Dear colleague,

A point charge brought near a molecule changes its ionization energy, to first order in the charge, by the Coulomb energy of that charge with the hole that ionization leaves in the electron density. The shape of this hole is a Fukui function. I derive this for you from a Maxwell relation, obtain the dual descriptor from a second one, and then evaluate the shift for a model of the water molecule.

\paragraph{Premises and conventions.}
The temperature is zero and the nuclei are fixed, so that ionization energies and electron affinities are vertical. I use SI units, with $e>0$ the elementary charge, and a density $\rho$ counts electrons per volume. For a whole number $M$ of electrons the nonrelativistic Hamiltonian is
\begin{equation}
\hat H_M[v]=\hat K_M+\sum_{i=1}^{M}v(\mathbf r_i).
\label{eq:H}
\end{equation}
Here $v$ is the potential energy of one electron in the field of the nuclei and of any external charges. The operator $\hat K_M$ holds the kinetic energy and the repulsion between the electrons; it depends neither on spin nor on $v$. I write $E_M[v]$ for the bottom of the spectrum of $\hat H_M$, with $E_0=0$. The Coulomb energy of the nuclei with one another and with external charges is left out, because it is the same for every $M$ and cancels from each energy difference below.

The molecule of interest has $N_0\ge 2$ electrons. Its ionization energy and electron affinity are
\begin{equation}
I=E_{N_0-1}-E_{N_0},\qquad A=E_{N_0}-E_{N_0+1}.
\label{eq:IA}
\end{equation}
The derivation rests on three premises.

\begin{enumerate}
\item For $M=N_0-1$, $N_0$ and $N_0+1$, the energy $E_M$ is an isolated eigenvalue, so that the ground state is bound, and it has no degeneracy beyond that of one spin multiplet.
\item The potential is varied as $v+\lambda w$, where $w$ is real, independent of spin, and the sum of a bounded function and finitely many Coulomb terms.
\item For $\lambda$ near zero the energies are convex in $M$: the second difference $E_{M+1}-2E_M+E_{M-1}$ is nonnegative for every $M\ge1$, and positive for the three values of $M$ in premise 1.
\end{enumerate}

At a fixed spin projection, premise 1 makes each of the three ground states nondegenerate. A function $w$ of the kind in premise 2 is bounded relative to the kinetic energy. The Kato--Rellich theorem of perturbation theory then makes each of the three energies, and its eigenvector, analytic in $\lambda$ near zero.

For any quantity $F[v]$ I define the functional derivative by requiring, for every admissible $w$,
\begin{equation}
\left.\frac{d}{d\lambda}F[v+\lambda w]\right|_{\lambda=0}
=\int\frac{\delta F}{\delta v(\mathbf r)}\,w(\mathbf r)\,d^3r .
\label{eq:def}
\end{equation}
Two integrable functions that give the same integral with every bounded $w$ are equal almost everywhere, so this requirement fixes the derivative.

\paragraph{The density as a derivative of the energy.}
Let $\Psi$ be the normalized ground state of $\hat H_M[v+\lambda w]$. Differentiate $E_M=\langle\Psi|\hat H_M|\Psi\rangle$ and use $\hat H_M\Psi=E_M\Psi$ in the two terms that contain the derivative of $\Psi$:
\begin{equation}
\frac{dE_M}{d\lambda}
=\Big\langle\Psi\Big|\sum_i w(\mathbf r_i)\Big|\Psi\Big\rangle
+E_M\frac{d}{d\lambda}\langle\Psi|\Psi\rangle .
\end{equation}
The last term vanishes because the norm is constant. The first equals $\int\rho_M w\,d^3r$, where $\rho_M(\mathbf r)$ is the expectation value of $\sum_i\delta_{\mathrm D}(\mathbf r-\mathbf r_i)$ and $\delta_{\mathrm D}$ is the Dirac delta function. This density operator commutes with the total spin, so all members of the multiplet have the same density, and the choice of spin projection does not matter. Comparison with \eqref{eq:def} gives the Hellmann--Feynman theorem in the form
\begin{equation}
\frac{\delta E_M}{\delta v(\mathbf r)}=\rho_M(\mathbf r),
\qquad \int\rho_M\,d^3r=M .
\label{eq:HF}
\end{equation}

\paragraph{The energy between whole numbers of electrons.}
A derivative with respect to electron number needs an energy for values between the integers. I take $N$ to be the mean electron number of a statistical mixture in which $M$ electrons occur with probability $p_M$, and I define $E(N)$ as the lowest mean energy of such a mixture. No state of $M$ electrons has an energy below $E_M$, so the task is to minimize $\sum_M p_ME_M$ subject to $p_M\ge0$, $\sum_M p_M=1$ and $\sum_M Mp_M=N$.

Let $J$ be $N_0-1$ or $N_0$, let $J\le N\le J+1$, and draw the straight line through the energies at $J$ and $J+1$:
\begin{equation}
L(M)=E_J+(M-J)(E_{J+1}-E_J).
\end{equation}
By premise 3, each energy increment beyond $J+1$ is larger than the slope of this line, and each increment below $J$ is smaller. Adding up increments outward from the two points gives $E_M>L(M)$ for every $M$ other than $J$ and $J+1$. Since $L$ is linear,
\begin{equation}
\sum_M p_ME_M\ \ge\ \sum_M p_ML(M)=L(N),
\end{equation}
and equality requires that all the probability lie on $J$ and $J+1$. The two constraints then give $p_{J+1}=N-J$ and $p_J=J+1-N$. The energy and the density of the minimizing mixture are therefore
\begin{equation}
\begin{aligned}
E(N)&=(J+1-N)\,E_J+(N-J)\,E_{J+1},\\
\rho(\mathbf r;N)&=(J+1-N)\,\rho_J(\mathbf r)+(N-J)\,\rho_{J+1}(\mathbf r).
\end{aligned}
\label{eq:lines}
\end{equation}

The weights do not depend on $v$. Applying \eqref{eq:HF} to each term shows that $(\delta E/\delta v)_N=\rho(\mathbf r;N)$ and that this density integrates to $N$. On each of the open intervals $N_0-1<N<N_0$ and $N_0<N<N_0+1$ the chemical potential $\mu=(\partial E/\partial N)_v$ exists, and the total differential of the energy is
\begin{equation}
dE=\mu\,dN+\int\rho(\mathbf r)\,\delta v(\mathbf r)\,d^3r ,
\label{eq:dE}
\end{equation}
where $\delta v=w\,d\lambda$.

\paragraph{The first Maxwell relation.}
Fix $w$ and regard the energy as an ordinary function of the two variables $N$ and $\lambda$. On either open interval it is linear in $N$, with coefficients analytic in $\lambda$. Its second derivatives are continuous there, and Schwarz's theorem lets us exchange the order of differentiation. Reading the two first derivatives from \eqref{eq:dE}, we obtain at $\lambda=0$
\begin{equation}
\frac{\partial\mu}{\partial\lambda}
=\frac{\partial}{\partial N}\frac{\partial E}{\partial\lambda}
=\int\left(\frac{\partial\rho(\mathbf r)}{\partial N}\right)_v w(\mathbf r)\,d^3r .
\end{equation}
The derivative passes under the integral because $\rho$ is linear in $N$. The equation holds for every admissible $w$, so definition \eqref{eq:def} turns it into the Maxwell relation
\begin{equation}
f(\mathbf r)\equiv\left(\frac{\partial\rho(\mathbf r)}{\partial N}\right)_v
=\left(\frac{\delta\mu}{\delta v(\mathbf r)}\right)_N .
\label{eq:maxwell1}
\end{equation}
This defines the Fukui function $f$ and gives it two meanings: it says where added electron density goes, and it is the weight with which a change of potential at each point enters the chemical potential. Differentiating $\int\rho\,d^3r=N$ with respect to $N$ gives its normalization,
\begin{equation}
\int f(\mathbf r)\,d^3r=1 .
\label{eq:norm}
\end{equation}
You can recover the same result from the other side of \eqref{eq:maxwell1}. The choice $w=1$ adds $N\lambda$ to the energy and hence $\lambda$ to $\mu$, so the integral of $\delta\mu/\delta v$ must equal one.

\paragraph{The two sides of an integer.}
By \eqref{eq:lines}, both $\mu$ and $f$ are constant in $N$ on each interval. Marking the interval below $N_0$ with a minus sign and the one above with a plus sign, and using \eqref{eq:IA}, we have
\begin{equation}
\begin{aligned}
\mu^-&=-I, &\qquad f^-(\mathbf r)&=\rho_{N_0}(\mathbf r)-\rho_{N_0-1}(\mathbf r),\\
\mu^+&=-A, &\qquad f^+(\mathbf r)&=\rho_{N_0+1}(\mathbf r)-\rho_{N_0}(\mathbf r).
\end{aligned}
\label{eq:sides}
\end{equation}
These differences are the one-sided derivatives at $N_0$ themselves, because the slope of a straight line equals its difference quotient. All three densities belong to the same potential $v$, and thus to the same nuclear geometry. On the two sides the Maxwell relation reads
\begin{equation}
\frac{\delta I}{\delta v(\mathbf r)}=-f^-(\mathbf r),\qquad
\frac{\delta A}{\delta v(\mathbf r)}=-f^+(\mathbf r).
\label{eq:dIA}
\end{equation}

The first of these also follows by subtracting \eqref{eq:HF} for $N_0$ electrons from \eqref{eq:HF} for $N_0-1$. That route uses neither convexity nor a state of $N_0+1$ electrons. You may therefore apply it to any molecule for which premises 1 and 2 hold with $M=N_0$ and $M=N_0-1$, whether or not it binds a further electron.

\paragraph{The second Maxwell relation.}
Differentiating \eqref{eq:maxwell1} with respect to $N$ and exchanging the order of derivatives once more gives
\begin{equation}
\left(\frac{\partial f(\mathbf r)}{\partial N}\right)_v
=\frac{\delta}{\delta v(\mathbf r)}\left(\frac{\partial^2E}{\partial N^2}\right)_v .
\label{eq:maxwell2}
\end{equation}
Inside either interval both sides are zero. To extend the relation across $N_0$, put $n=N-N_0$ and let $\Theta$ be the unit step function. For $-1<n<1$, equation \eqref{eq:sides} says that $\mu=-I+(I-A)\,\Theta(n)$ and $f=f^-+(f^+-f^-)\,\Theta(n)$. The derivatives of these steps, in the sense of distributions, are
\begin{equation}
\left(\frac{\partial^2E}{\partial N^2}\right)_v=\eta\,\delta_{\mathrm D}(n),\qquad
\left(\frac{\partial f(\mathbf r)}{\partial N}\right)_v=\Delta f(\mathbf r)\,\delta_{\mathrm D}(n),
\label{eq:jumps}
\end{equation}
with the weights
\begin{equation}
\eta=I-A,\qquad
\Delta f=f^+-f^-=\rho_{N_0+1}-2\rho_{N_0}+\rho_{N_0-1}.
\label{eq:weights}
\end{equation}
I call $\eta$ the hardness, with no factor $1/2$ in its definition; it is the second difference of the energy at $N_0$ and is positive by premise 3. The function $\Delta f$ is the dual descriptor. Subtracting the second member of \eqref{eq:dIA} from the first, and then using \eqref{eq:norm} on each side of $N_0$, gives
\begin{equation}
\frac{\delta\eta}{\delta v(\mathbf r)}=\Delta f(\mathbf r),\qquad
\int\Delta f(\mathbf r)\,d^3r=1-1=0 .
\label{eq:dual}
\end{equation}
The position of the step does not depend on $v$, so varying $v$ in the first member of \eqref{eq:jumps} acts on the weight $\eta$ and, by \eqref{eq:dual}, produces the second member. Thus \eqref{eq:maxwell2} holds across the integer as an equality of distributions, and the first member of \eqref{eq:dual} is its integral over $n$.

The same relation holds between ordinary derivatives if the energy between the integers is defined instead by the parabola through the three energies:
\begin{equation}
\tilde E(N)=E_{N_0}-\tfrac12(I+A)\,n+\tfrac12\eta\,n^2 .
\end{equation}
At $n=-1$ this equals $E_{N_0}+I$ and at $n=1$ it equals $E_{N_0}-A$, as \eqref{eq:IA} requires. Its functional derivative follows from \eqref{eq:HF}, \eqref{eq:dIA} and \eqref{eq:dual}:
\begin{equation}
\tilde\rho(\mathbf r;N)=\rho_{N_0}+\tfrac12(f^++f^-)\,n+\tfrac12\Delta f\,n^2 .
\end{equation}
The corresponding Fukui function is $\tilde f=\partial\tilde\rho/\partial N=\tfrac12(f^++f^-)+n\,\Delta f$, and $\partial^2\tilde E/\partial N^2=\eta$. For the parabola we therefore have
\begin{equation}
\left(\frac{\partial\tilde f(\mathbf r)}{\partial N}\right)_v
=\left(\frac{\delta\eta}{\delta v(\mathbf r)}\right)_N
=f^+(\mathbf r)-f^-(\mathbf r).
\end{equation}

Two consequences follow from \eqref{eq:dual}. A uniform change of potential leaves the hardness unchanged, since it moves $I$ and $A$ by equal amounts. And unless $\Delta f$ vanishes almost everywhere, it takes both signs: lowering $v$ within a region where $\Delta f$ is positive lowers the hardness to first order, while lowering it where $\Delta f$ is negative raises the hardness.

\paragraph{A point charge as the perturbation.}
Now place a charge $q$ at a fixed position $\mathbf R$. An electron has charge $-e$, so its potential energy changes by
\begin{equation}
\delta v(\mathbf r)=-\frac{qe}{4\pi\varepsilon_0|\mathbf r-\mathbf R|}.
\end{equation}
This is a perturbation of the kind allowed by premise 2, with $q/e$ in the role of $\lambda$. It vanishes at infinity, so the energy of the removed electron is unaffected. Analyticity gives $I(q)=I(0)+\delta I+O(q^2)$, where $\delta I$ denotes the term linear in $q$, and likewise for the hardness. From \eqref{eq:dIA} and \eqref{eq:dual},
\begin{equation}
\delta I=\frac{qe}{4\pi\varepsilon_0}\int\frac{f^-(\mathbf r)}{|\mathbf r-\mathbf R|}\,d^3r,
\qquad
\delta\eta=-\frac{qe}{4\pi\varepsilon_0}\int\frac{\Delta f(\mathbf r)}{|\mathbf r-\mathbf R|}\,d^3r .
\label{eq:shift}
\end{equation}
The first expression is the Coulomb energy of $q$ with the charge distribution $ef^-$, whose total charge is $+e$. This is the statement with which I began.

Suppose further that $f^-$ and $f^+$ are bounded and fall off exponentially, and split the integrals at $r=R/2$. In the inner region $R/|\mathbf r-\mathbf R|$ is at most 2 and tends to 1 as $R$ grows, so dominated convergence applies. The outer region gives an exponentially decreasing contribution, because the Coulomb singularity is integrable. The two sum rules then give $R\,\delta I\to qe/4\pi\varepsilon_0$ and $R\,\delta\eta\to0$. The leading shift of $I$ at large distance is thus the same for every molecule that meets these premises.

You can also invert the first member of \eqref{eq:shift}. The Laplacian of $1/|\mathbf r-\mathbf R|$ with respect to $\mathbf R$ is $-4\pi\delta_{\mathrm D}(\mathbf r-\mathbf R)$, and hence
\begin{equation}
\nabla_{\mathbf R}^2\,\delta I=-\frac{qe}{\varepsilon_0}\,f^-(\mathbf R).
\label{eq:poisson}
\end{equation}
A map of the linear shift against the position of the charge therefore determines the Fukui function $f^-$.

\paragraph{A model of the water molecule.}
Put the oxygen nucleus of H$_2$O at the origin and the two protons in the plane $z=0$. As a model, I treat the ten electrons as independent: the repulsion in $\hat K_M$ is replaced by a sum of fixed, spin-independent one-electron operators, which may be nonlocal and are taken to be bounded. This keeps the form \eqref{eq:H}. I assume that the highest of the five doubly occupied orbitals is nondegenerate, is separated by gaps from the other levels, and is a lone-pair orbital perpendicular to the molecular plane, of the form
\begin{equation}
\varphi(\mathbf r)=\sqrt{\frac{\zeta^5}{\pi}}\;r\cos\vartheta\;e^{-\zeta r},
\end{equation}
with $\vartheta$ measured from the $z$ axis and an assumed exponent $\zeta=4$~\AA$^{-1}$. The results below belong to this model.

The neutral ground state is a singlet determinant, and the cation is a doublet with one electron removed from $\varphi$. Premise 1 therefore holds for the two states that the shift of $I$ requires. The density of a determinant is the sum of the densities of its occupied spin orbitals, so \eqref{eq:sides} gives $f^-=\varphi^2$. With the Legendre polynomial $P_2(u)=(3u^2-1)/2$ we have $3\cos^2\vartheta=1+2P_2(\cos\vartheta)$, and so
\begin{equation}
f^-(\mathbf r)=\frac{D(r)}{4\pi r^2}\,\big[1+2P_2(\cos\vartheta)\big],\qquad
D(r)=\frac{(2\zeta)^5}{24}\,r^4e^{-2\zeta r}.
\end{equation}
The radial distribution $D$ integrates to one and $P_2$ averages to zero over the sphere, in agreement with \eqref{eq:norm}.

Let $\alpha$ be the angle between $\mathbf R$ and the $z$ axis, and $\gamma$ the angle between $\mathbf r$ and $\mathbf R$. Write $r_<$ and $r_>$ for the smaller and the larger of $r$ and $R$. The Laplace expansion and the addition theorem for spherical harmonics state that
\begin{equation}
\begin{gathered}
\frac1{|\mathbf r-\mathbf R|}=\sum_{l=0}^\infty\frac{r_<^{\,l}}{r_>^{\,l+1}}P_l(\cos\gamma),\\
\int\frac{d\Omega}{4\pi}\,P_k(\cos\vartheta)P_l(\cos\gamma)=\frac{\delta_{kl}}{2l+1}P_l(\cos\alpha).
\end{gathered}
\end{equation}
In \eqref{eq:shift} the angular integration thus leaves the term $l=0$, with weight one, and the term $l=2$, with weight $2/5$. In the variables $s=2\zeta r$ and $x=2\zeta R$ the result is
\begin{equation}
\delta I(R,\alpha)=\frac{qe}{4\pi\varepsilon_0R}\Big[g_0(x)+\tfrac25\,g_2(x)\,P_2(\cos\alpha)\Big],
\label{eq:model}
\end{equation}
where the parts of the hole inside and outside the radius $R$ give the two terms of
\begin{equation}
g_l(x)=\frac1{24}\left[x^{-l}\int_0^x s^{4+l}e^{-s}\,ds+x^{l+1}\int_x^\infty s^{3-l}e^{-s}\,ds\right].
\label{eq:gl}
\end{equation}
Repeated integration by parts gives $\int_x^\infty s^ke^{-s}ds=k!\,e^{-x}\sum_{j=0}^k x^j/j!$, and the integral from $0$ to $x$ is $k!$ minus this. On collecting powers of $x$, the terms in $x^4$ cancel in both functions, leaving
\begin{equation}
\begin{aligned}
g_0(x)&=1-e^{-x}\left(1+\frac{3x}{4}+\frac{x^2}{4}+\frac{x^3}{24}\right),\\
g_2(x)&=\frac{30}{x^2}-e^{-x}\left(\frac{30}{x^2}+\frac{30}{x}+15+5x+\frac{5x^2}{4}+\frac{5x^3}{24}\right).
\end{aligned}
\end{equation}

Since $P_2$ equals $1$ on the axis of the lone pair and $-1/2$ in the molecular plane, the shifts in these two positions differ by
\begin{equation}
S=\delta I(R,0)-\delta I(R,\pi/2)=\frac{qe}{4\pi\varepsilon_0R}\,\frac35\,g_2(x).
\label{eq:S}
\end{equation}
The integrands in \eqref{eq:gl} are positive, so $S$ has the sign of $q$ at every distance. At large $x$ the exponential terms die away and
\begin{equation}
S\simeq\frac{qe}{4\pi\varepsilon_0}\,\frac{9}{2\zeta^2R^3}
=\frac{qe}{4\pi\varepsilon_0}\,\frac{3}{2R^3}\int f^-\,r^2P_2(\cos\vartheta)\,d^3r ,
\label{eq:far}
\end{equation}
where the integral, the quadrupole moment of the Fukui function, equals $3/\zeta^2$.

Far from the molecule the shift approaches that of a point-like hole, from above on the axis of the lone pair and from below in the molecular plane, while close to the oxygen nucleus, where the charge lies inside the hole, it falls short of that value in both directions. The figure shows this by plotting \eqref{eq:model}, divided by $qe/4\pi\varepsilon_0R$, against $R$ for $\zeta=4$~\AA$^{-1}$; the ratio does not depend on $q$. The gap between the two curves is $S$ in the same units, $\tfrac35\,g_2$, and closes as $1/R^2$ at large distance.

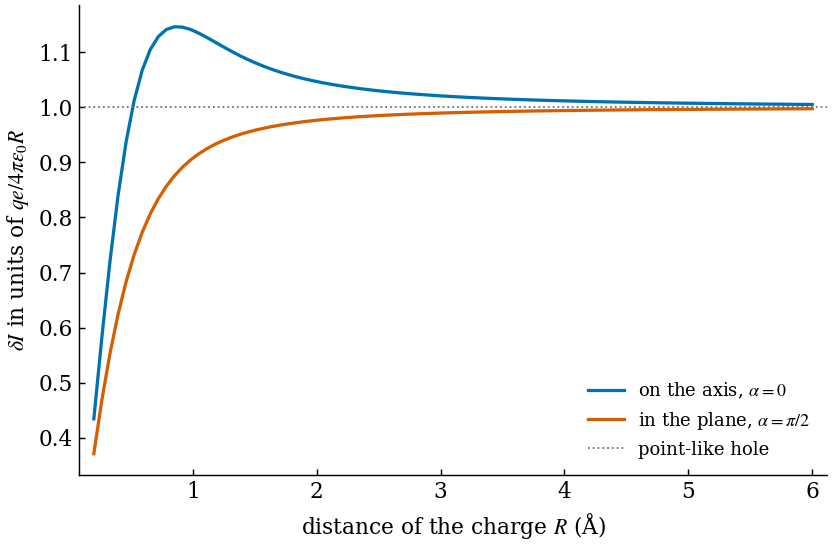

For a charge $q=0.1\,e$, equations \eqref{eq:model} and \eqref{eq:S} give the following first-order shifts, with all energies in meV.

\begin{center}
\begin{tabular}{ccccc}
\hline
$R$ (\AA) & $qe/4\pi\varepsilon_0R$ & $\delta I$ on the axis & $\delta I$ in the plane & $S$ \\
\hline
2 & 720.0 & 753.7 & 703.1 & 50.6 \\
3 & 480.0 & 490.0 & 475.0 & 15.0 \\
4 & 360.0 & 364.2 & 357.9 & 6.3 \\
6 & 240.0 & 241.2 & 239.4 & 1.9 \\
\hline
\end{tabular}
\end{center}

The positive charge raises the ionization energy of the model in each of these positions, and a negative charge of the same size reverses the sign of every shift. At $R=3$~\AA\ the normalization of $f^-$ accounts for a shift of 480.0~meV. The shape of the hole adds 10.0~meV on the axis and takes away 5.0~meV in the plane. The far-field form \eqref{eq:far} reproduces the difference $S=15.0$~meV at this distance to better than one part in a thousand, so by comparing the two positions you would read off the quadrupole moment of the model's Fukui function, 0.188~\AA$^2$.

With best wishes